# Reduced Newton equations for Gibbs energy minimisation

## Problem

An ideal gas mixture is in contact with $S$ pure solids at fixed temperature $T$ and pressure $P$. The system contains $N$ species in all and obeys $C$ independent element balances.

(a) Derive the Newton step for the equilibrium composition and reduce it to $C+S+1$ linear equations.

(b) Show when these equations have a unique solution, and that the step then leads downhill in Gibbs energy.

(c) Carry out one step for a B-N-Cl-H gas over solid BN at 1500 K.

## Premises and notation

- Gas species are numbered $j=1,\dots,N_g$, solids $k=1,\dots,S$ and elements $i=1,\dots,C$, with $N=N_g+S$.
- The amounts are $n_j$ for the gas species and $m_k$ for the solids. All are positive in the current estimate, so the set of solids present is assumed. The total gas amount is $n=\sum_j n_j$.
- One formula unit of gas species $j$ contains $a_{ij}$ atoms of element $i$; one of solid $k$ contains $d_{ik}$.
- The prescribed amount of element $i$ is $b_i$. The balances are
$$\sum_j a_{ij}n_j+\sum_k d_{ik}m_k=b_i .\tag{1}$$
They are independent: the formula vectors of all species together span $C$ dimensions.
- Chemical potentials are divided by $RT$. With standard pressure $P^\circ$,
$$\mu_j=g_j+\ln\frac{P}{P^\circ}+\ln\frac{n_j}{n},\qquad \mu_k^{\rm s}=\gamma_k ,\tag{2}$$
where $g_j$ and $\gamma_k$ are constants at the given $T$ and $P$.

## Solution to (a)

**Step 1: derivatives of the Gibbs energy.** The function to be minimised is
$$\Phi=\frac{G}{RT}=\sum_j n_j\mu_j+\sum_k m_k\gamma_k .$$
From (2), $\partial\mu_j/\partial n_l=\delta_{jl}/n_j-1/n$. Therefore
$$\frac{\partial\Phi}{\partial n_l}=\mu_l+\sum_j n_j\left(\frac{\delta_{jl}}{n_j}-\frac1n\right)=\mu_l+1-1=\mu_l,\qquad \frac{\partial\Phi}{\partial m_k}=\gamma_k .$$
The second derivatives with respect to gas amounts are $\delta_{jl}/n_j-1/n$. All second derivatives involving a solid amount vanish.

**Step 2: stationarity.** Attach a multiplier $\pi_i$ to each balance and form
$$L=\Phi-\sum_i\pi_i\Big(\sum_j a_{ij}n_j+\sum_k d_{ik}m_k-b_i\Big).$$
Setting its derivatives with respect to the amounts to zero gives
$$\mu_j=\sum_i a_{ij}\pi_i,\qquad \gamma_k=\sum_i d_{ik}\pi_i .\tag{3}$$
Thus $\pi_i$ is the chemical potential of element $i$ in units of $RT$.

**Step 3: linearisation.** Newton's method replaces (1) and (3) by their first-order expansions about the current estimate. Let $\Delta n_j$ and $\Delta m_k$ be the corrections, and let
$$\Delta n=\sum_j\Delta n_j,\qquad u=\frac{\Delta n}{n}.$$
The multipliers enter (3) linearly, so an old value and its correction occur only as their sum. From here on, $\pi_i$ denotes this updated value, and no starting value of $\pi_i$ is needed. The linearised conditions are
$$\mu_j+\frac{\Delta n_j}{n_j}-u=\sum_i a_{ij}\pi_i ,\tag{4}$$
$$\sum_i d_{ik}\pi_i=\gamma_k ,\tag{5}$$
$$\sum_j a_{ij}\Delta n_j+\sum_k d_{ik}\Delta m_k=q_i,\qquad q_i=b_i-\sum_j a_{ij}n_j-\sum_k d_{ik}m_k .\tag{6}$$
These are $N_g+S+C=N+C$ equations for the same number of unknowns $\Delta n_j,\Delta m_k,\pi_i$. The residual $q_i$ allows for an estimate that violates the balances.

**Step 4: explicit gas corrections.** Equation (4) gives
$$\boxed{\Delta n_j=n_j\Big(\sum_i a_{ij}\pi_i-\mu_j+u\Big)}\tag{7}$$
Each gas correction is explicit once the element potentials and the relative change $u$ of the total gas amount are known.

**Step 5: consistency of the total.** The quantity $u$ must agree with the sum of the corrections. Define
$$\alpha_i=\sum_j a_{ij}n_j .$$
Summing (7) over $j$ gives
$$nu=\sum_i\alpha_i\pi_i-\sum_j n_j\mu_j+nu .$$
The terms $nu$ cancel, leaving
$$\sum_i\alpha_i\pi_i=\sum_j n_j\mu_j .\tag{8}$$

**Step 6: element balances.** Insert (7) into (6) and define
$$M_{il}=\sum_j a_{ij}a_{lj}n_j .$$
The result is
$$\sum_l M_{il}\pi_l+\sum_k d_{ik}\Delta m_k+\alpha_i u=q_i+\sum_j a_{ij}n_j\mu_j .\tag{9}$$

**Step 7: reduced system.** Equations (9), (5) and (8) form the symmetric system
$$\boxed{\begin{pmatrix}M&D&\alpha\\ D^{\mathsf T}&0&0\\ \alpha^{\mathsf T}&0&0\end{pmatrix}\begin{pmatrix}\pi\\ \Delta m\\ u\end{pmatrix}=\begin{pmatrix}q+AX\mu\\ \gamma\\ \sum_j n_j\mu_j\end{pmatrix}}\tag{10}$$
Here $A=(a_{ij})$, $D=(d_{ik})$ and $X$ is the diagonal matrix of the $n_j$. There are $C$ equations (9), $S$ equations (5) and one equation (8), hence $C+S+1$ in all.

Conversely, take any solution of (10) and define $\Delta n_j$ by (7). Equation (8) then ensures $\sum_j\Delta n_j=nu$, so (4) holds with the correct $u$, and (9) returns (6). The reduced and full systems therefore have the same solutions.

## Solution to (b)

**Uniqueness.** Assume that the $S$ columns of $D$ and the vector $\alpha$ are linearly independent. Thus the solids have independent formulas, and the overall gas composition is not a linear combination of them.

Suppose the homogeneous form of (10) has a solution $(\pi,\Delta m,u)$. Multiply its first block by $\pi^{\mathsf T}$. Since $D^{\mathsf T}\pi=0$ and $\alpha^{\mathsf T}\pi=0$,
$$0=\pi^{\mathsf T}M\pi=\sum_j n_j\Big(\sum_i a_{ij}\pi_i\Big)^2 .$$
All $n_j$ are positive, so $\sum_i a_{ij}\pi_i=0$ for every gas species. The same holds for every solid because $D^{\mathsf T}\pi=0$. As the formula vectors span $C$ dimensions, $\pi=0$. The first block becomes $D\Delta m+\alpha u=0$, and the assumed independence gives $\Delta m=0$ and $u=0$. The matrix in (10) is therefore invertible.

**Downhill direction.** The quadratic form of the second derivatives is
$$Q=\sum_j\frac{(\Delta n_j)^2}{n_j}-\frac{(\Delta n)^2}{n}=\sum_j n_j\left(\frac{\Delta n_j}{n_j}-u\right)^2\ge0 .\tag{11}$$
The second form follows by expanding the square and using $\Delta n=nu$. Now multiply (4) by $\Delta n_j$ and sum over $j$, multiply (5) by $\Delta m_k$ and sum over $k$, and add. With (6), the first-order change of $\Phi$ along the step is
$$\sum_j\mu_j\Delta n_j+\sum_k\gamma_k\Delta m_k=\sum_i\pi_i q_i-Q .\tag{12}$$
If the estimate satisfies the balances, $q_i=0$ and this change equals $-Q$. Equality $Q=0$ would require $\Delta n_j=un_j$ for all $j$. Then (6) would read $\alpha u+D\Delta m=0$, so the whole step would vanish. Every nonzero step from a balanced estimate thus starts downhill.

**Step length.** The new amounts are $n_j+\lambda\Delta n_j$ and $m_k+\lambda\Delta m_k$, with $0<\lambda\le1$ chosen so that all remain positive. Because (1) is linear, the new residuals are $(1-\lambda)q_i$. A full step, $\lambda=1$, removes them.

## Solution to (c)

**Model.** The gas consists of BCl₃, BHCl₂, HCl, H₂, N₂ and NH₃; the solid is BN. Hence $N=7$, $C=4$ and $S=1$: the full system has 11 equations and the reduced one has 6. The pressure is 10000 Pa, with $P^\circ=$ 100000 Pa. The system contains 1 mol each of B, N, Cl and H.

Standard Gibbs energies are counted from solid B and gaseous N₂, Cl₂ and H₂, so those of N₂ and H₂ are zero by convention. The other values are assumed parameters of the model, in kJ/mol: BCl₃ −320, BHCl₂ −210, HCl −100, NH₃ 120 and BN −120. Division by $RT$ gives $g_j$ and $\gamma$.

The starting estimate contains 0.9 mol BN and the gas amounts in the second table below. In the order B, N, Cl, H, its residuals are 0.0480, 0.0400, 0.0460 and −0.00200 mol.

The solution is unique: BN contains no Cl while the gas does, so $\alpha$ is not a multiple of the BN formula vector. The formulas of H₂, N₂, HCl and BCl₃ span the four element dimensions.

**Reduced equations.** With amounts in mol, (10) has these coefficients:

| Equation | $\pi_{\rm B}$ | $\pi_{\rm N}$ | $\pi_{\rm Cl}$ | $\pi_{\rm H}$ | $\Delta m$ | $u$ | Right side |
|---|---|---|---|---|---|---|---|
| B | 0.052000 | 0 | 0.15400 | 0.0020000 | 1 | 0.052000 | −1.5496 |
| N | 0 | 0.12000 | 0 | 6.0000 × 10⁻⁸ | 1 | 0.060000 | −0.30746 |
| Cl | 0.15400 | 0 | 1.2580 | 0.80400 | 0 | 0.95400 | −13.117 |
| H | 0.0020000 | 6.0000 × 10⁻⁸ | 0.80400 | 1.2020 | 0 | 1.0020 | −9.3907 |
| BN | 1 | 1 | 0 | 0 | 0 | 0 | −9.6218 |
| Total gas | 0.052000 | 0.060000 | 0.95400 | 1.0020 | 0 | 0 | −10.651 |

Their solution is

- $\pi_{\rm B}=$ −6.667, $\pi_{\rm N}=$ −2.955, $\pi_{\rm Cl}=$ −8.085, $\pi_{\rm H}=$ −2.409;
- $\Delta m=$ 0.04602 mol and $u=$ 0.01833.

**Gas corrections.** Equation (7) now gives each correction separately. For HCl, for example, $\Delta n=n_{\rm HCl}(\pi_{\rm Cl}+\pi_{\rm H}-\mu_{\rm HCl}+u)$.

| Species | Estimate (mol) | $\mu_j$ | $\Delta n_j$ (mol) | New amount (mol) |
|---|---|---|---|---|
| BCl₃ | 0.05 | −30.938 | 0.00176 | 0.05176 |
| BHCl₂ | 0.002 | −25.337 | 2.20 × 10⁻⁴ | 0.002220 |
| HCl | 0.8 | −10.526 | 0.0403 | 0.8403 |
| H₂ | 0.1 | −4.5870 | −0.0212 | 0.07875 |
| N₂ | 0.03 | −5.7910 | −0.00301 | 0.02699 |
| NH₃ | 2 × 10⁻⁸ | −10.390 | 4.54 × 10⁻⁹ | 2.454 × 10⁻⁸ |

The new amount of BN is 0.9460 mol. All new amounts are positive, so the full step $\lambda=1$ is admissible, and the four balances are satisfied.

**Approach to equilibrium.** Seven species and four balances leave three independent reactions. Their Gibbs energies $\Delta_rG/RT$, products minus reactants, vanish at equilibrium.

| Reaction | Before the step | After the step |
|---|---|---|
| BN + 3 HCl → BCl₃ + ½ N₂ + 3/2 H₂ | 0.485 | −0.0392 |
| BCl₃ + H₂ → BHCl₂ + HCl | −0.338 | 0.0201 |
| ½ N₂ + 3/2 H₂ → NH₃ | −0.614 | 0.0197 |

All three decrease in magnitude. The nonzero values after the step come from the terms beyond first order in the logarithms of (2). Recomputing $\mu_j$, $M$ and $\alpha$ from the new amounts and solving (10) again gives the next Newton step.

The step length $\lambda$ is varied from 0 to 1 in the plot of the three reaction Gibbs energies, with the starting estimate and its computed corrections held fixed at 1500 K and 10000 Pa. All three curves approach zero and cross it shortly before the full step, which leaves small values of opposite sign.

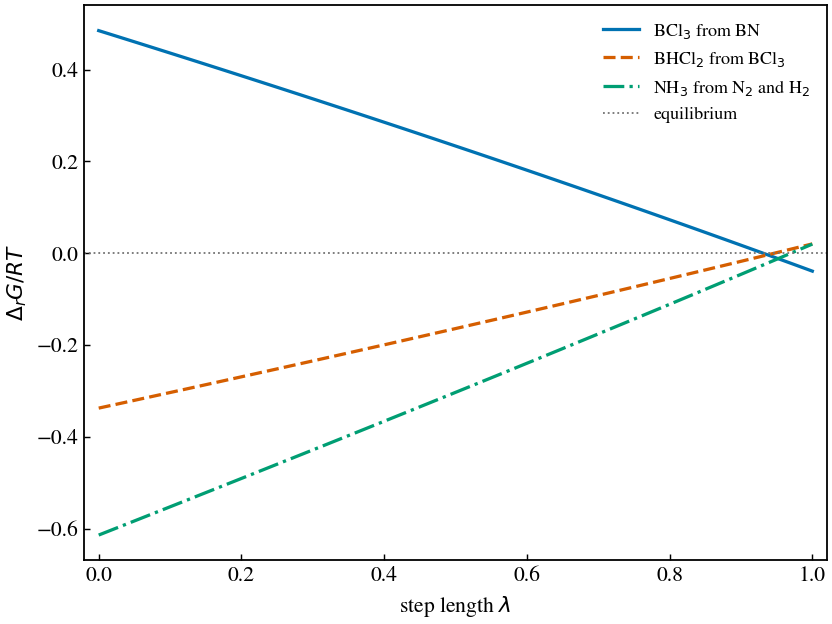

**Result:** six linear equations determine the corrections of all seven species; for this model the first step gives 0.9460 mol BN and 1.000 mol gas.